You are sizing three memory arrays of two-state ceria cells. In the model, a write pulse switches a cell that opposes its target with probability $q$, set by thermal activation over an effective barrier at 800 K. These are rough design inputs, not data from a device. A pattern counts as remembered while its mean signal is at least 5 noise units, and its age is the number of patterns written since.

As fabricated, the barriers have a fixed Gaussian spread of 0.05 eV from cell to cell. An optional trimming step brings every cell to 1.30 eV, with the pulse unchanged. The arrays must hold patterns to ages of 2, 30 and 90.

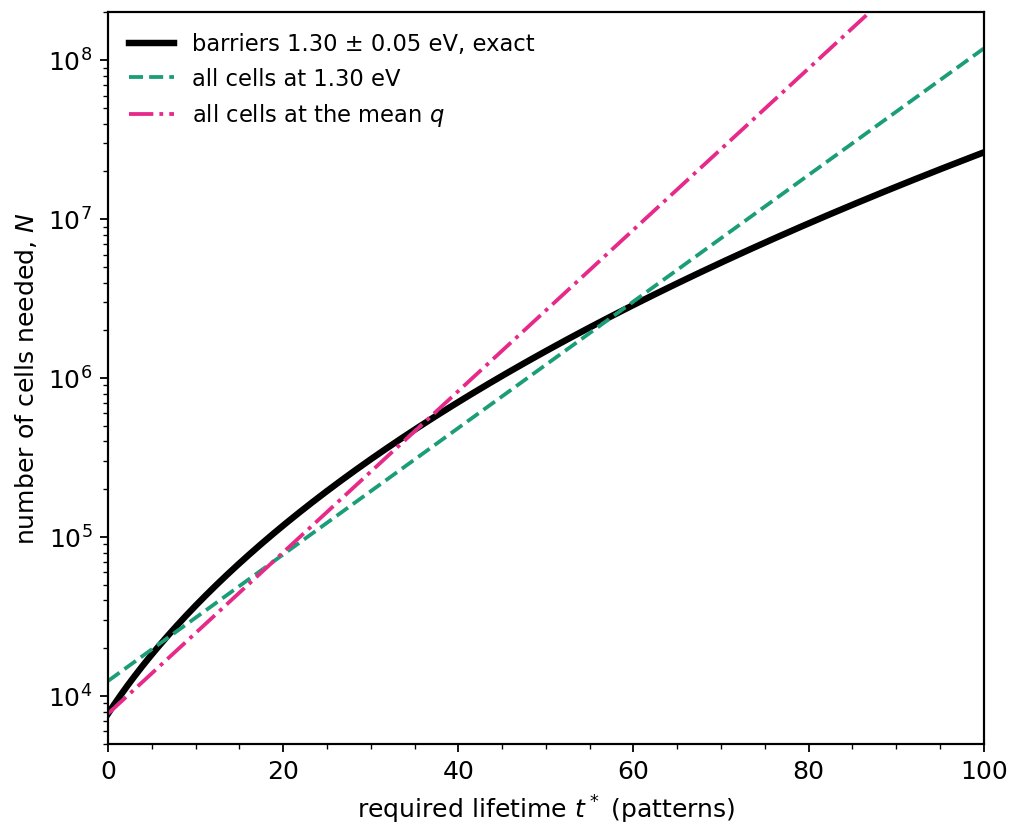

**Which arrays should be trimmed if the only aim is to use the fewest cells?**

A. All three  
B. Only the 30-pattern array  
C. The 2- and 30-pattern arrays  
D. The 30- and 90-pattern arrays

**Answer: B.**

The choice is between the black curve (untrimmed) and the teal line (trimmed). Their order changes twice, and only the 30-pattern specification falls in the window where teal is lower.

The window follows from how one cell contributes. With $\lambda=-\ln(1-q)$, a cell adds about $\lambda e^{-\lambda t}$ to the signal at age $t$, and $\lambda\propto e^{-E/k_BT}$ for barrier $E$. A small symmetric spread in $E$ raises the average where this contribution is convex in $E$, that is, where

$$(\lambda t)^2-3\lambda t+1>0 .$$

Spread therefore costs signal only for $0.38<\lambda t<2.62$. The teal line supplies $\lambda$: it climbs one decade in about 25 patterns, and since $N\propto e^{2\lambda t^*}$, $\lambda\approx\ln 10/(2\times25)=0.046$. The predicted window runs from about 8 to 57 patterns. Compare that with the two black–teal crossings; the spread is $0.73\,k_BT$, so a small-spread estimate need not match exactly.

**Why the others fail**

- **A** treats uniformity as a gain at every age. It holds only between the crossings; on either side, trimming raises the cell count.
- **C** is the verdict you get by comparing black with the magenta line, which lies below black at 2 and 30 patterns and above it at 90. But magenta cells share the *mean* $q$ of the spread population, which exceeds the $q$ of a 1.30 eV cell. Trimming to 1.30 eV gives up that stronger fresh signal, so the 2-pattern array gets larger.
- **D** credits the spread with its stronger fresh signal but overlooks the slow cells. By age 90 the low-barrier cells have mostly been overwritten, and high-barrier cells carry much of what remains. Trimming removes them, and the array needs about three times as many cells.